GRADED EXTENSION IN PARALLEL WITH AN ACCUMULATION LAYER

Question
An n-type nanosheet extension runs from the gate side (x = 0) to the source/drain side (x = L). Its doping rises exponentially with x, and a low gate bias adds a weak, uniform accumulation layer. How does its resistance R respond to each of the six changes below, made one at a time?

Premises
- Small drain bias, purely longitudinal current. At each x, bulk and accumulation layer share one potential, so their conductances add.
- G(x) = conductance times length = G_a + G_0 exp(x/λ), in S m.
- Bulk: G_0 = q n₀ μ W t, with full ionization and constant mobility μ.
- Accumulation on top and bottom faces: G_a = 2 μ C V_a W, where V_a is the gate bias above flat band. Same μ.

Result
A slice dx has resistance dx/G(x). With D = G_0 exp(x/λ),
1/(G_a + D) = (1/G_a)[1 − D/(G_a + D)],
and the last term integrates to a logarithm:

R = (1/G_a){L − λ ln[(G_a + G_0 exp(L/λ))/(G_a + G_0)]}

For G_a → 0: R → (λ/G_0)[1 − exp(−L/λ)].

Base case (model sheet, all values assumed)
W = 30 nm, t = 5 nm, L = 9 nm, λ = 3 nm, n₀ = 5 × 10¹⁸ cm⁻³, μ = 100 cm²/(V s), C = 0.01 F/m², V_a = 0.1 V.
G_0 = 1.20 × 10⁻¹² S m
G_a = 6.00 × 10⁻¹³ S m
g = G_a/G_0 = 0.499
R = 1900 Ω per extension of one sheet

Tool for the predictions
Let u = L/λ and z = exp(−x/λ). Let ⟨ ⟩ be the average over x with weight 1/(G R), i.e. each slice counts by its share of R.
- The weight falls with x, as z does. So ⟨z⟩ exceeds the plain average z₁ = (1 − e⁻ᵘ)/u.
- The weight is proportional to z/(1 + g z), which is less concentrated at the gate side than z itself. So ⟨z⟩ is below the z-weighted average z₂ = (1 + e⁻ᵘ)/2.
Here z₁ = 0.317 and z₂ = 0.525.

Predictions by reasoning

1. V_a reduced to zero.
A parallel path is lost: R rises. The relative rise is ⟨G_a/D⟩ = g⟨z⟩, so it lies between g z₁ and g z₂:
15.8 % to 26.2 %.

2. V_a doubled.
G_a doubles: R falls. The relative fall is ⟨G_a/(2G_a + D)⟩ = ⟨h⟩, with h(z) = g z/(1 + 2g z). h is concave and h(0) = 0, so ⟨h⟩ lies between z₁h(1) and h(z₂):
7.91 % to 17.2 %.

3. Doping doubled at every x.
G_0 doubles: R falls. The relative fall is ⟨1/(2 + g z)⟩. It is below 1/2, because G_a does not double. By convexity it is above 1/(2 + g z₂):
44.2 % to 50 %.

4. λ cut to 2.5 nm, with n₀ and L fixed.
G rises at every x > 0: R falls. Put x = λs:
R = λ ∫₀ᵘ ds/(G_a + G_0 eˢ).
With r = λ_new/λ, the prefactor shrinks by r, but the upper limit grows to u/r. The added piece is positive and below (1 − r)L/G(L). The relative fall therefore lies between (1 − r)[1 − L/(R G(L))] and 1 − r:
13.5 % to 16.7 %.

5. Extension lengthened by d = 2 nm at the source/drain side, both layers continuing.
A series piece is added: R rises. Its G lies between G(L) and G(L + d), so the rise lies between d/G(L + d) and d/G(L):
42.0 Ω to 80.9 Ω.

6. The same d added at the gate side, with the exponential continued to lower doping.
R rises by between d/(G_a + G_0) and d/[G_a + G_0 exp(−d/λ)]:
1110 Ω to 1640 Ω.

Calculation from the result
For change 1 use the limit G_a → 0. For change 6 insert G_0 exp(−d/λ) and L + d.

1. V_a = 0: R = 2370 Ω, change +24.7 %
2. V_a doubled: R = 1610 Ω, change −15.4 %
3. Doping doubled: R = 1050 Ω, change −44.7 %
4. λ cut: R = 1630 Ω, change −14.3 %
5. d at source/drain side: R = 1960 Ω, change +59.4 Ω
6. d at gate side: R = 3270 Ω, change +1370 Ω

All six values lie inside their predicted intervals.

Reading the answers
- Doubling the doping lowers R more than doubling V_a does: in this model G_a < G_0, so the bulk carries the larger part of the current at every x.
- The same added length costs 23.1 times as much at the gate side as at the source/drain side, because G is smallest at the gate side.

The resistance per length, 1/G(x), falls steeply from the gate side to the source/drain side, and the accumulation layer lowers it most where the doping is lowest. The curves show the base case, with V_a = 0.1 V, and the same extension with V_a = 0, both continued by d = 2 nm beyond each end; all other values are those of the base case. The area under a curve between two positions is the resistance of that piece.

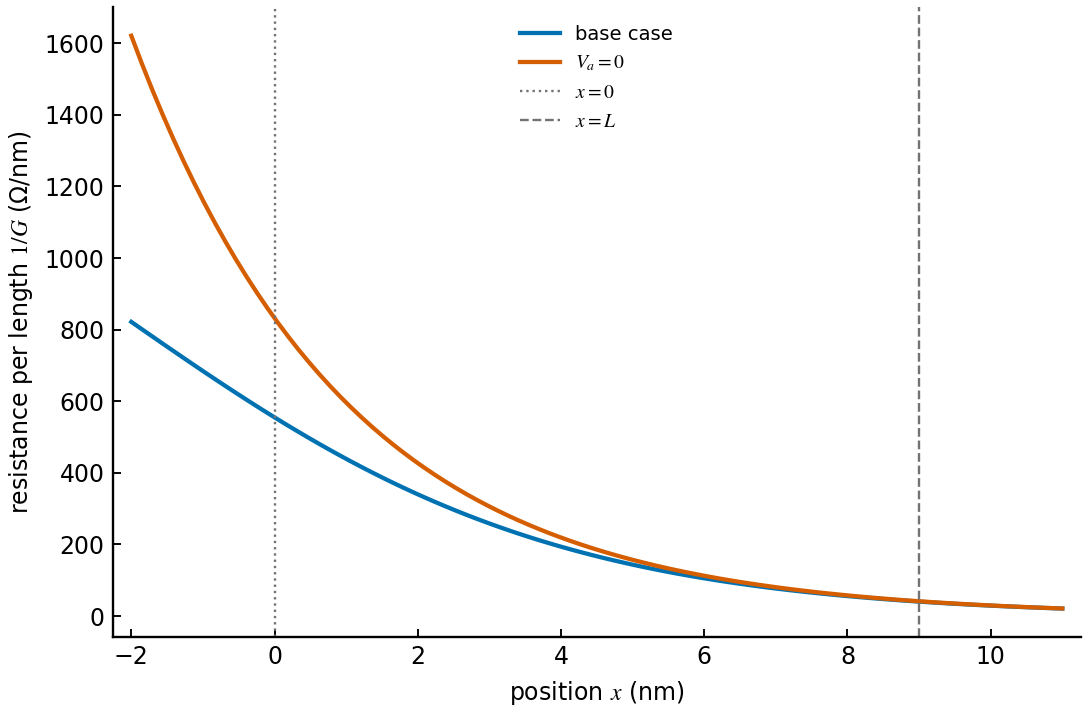

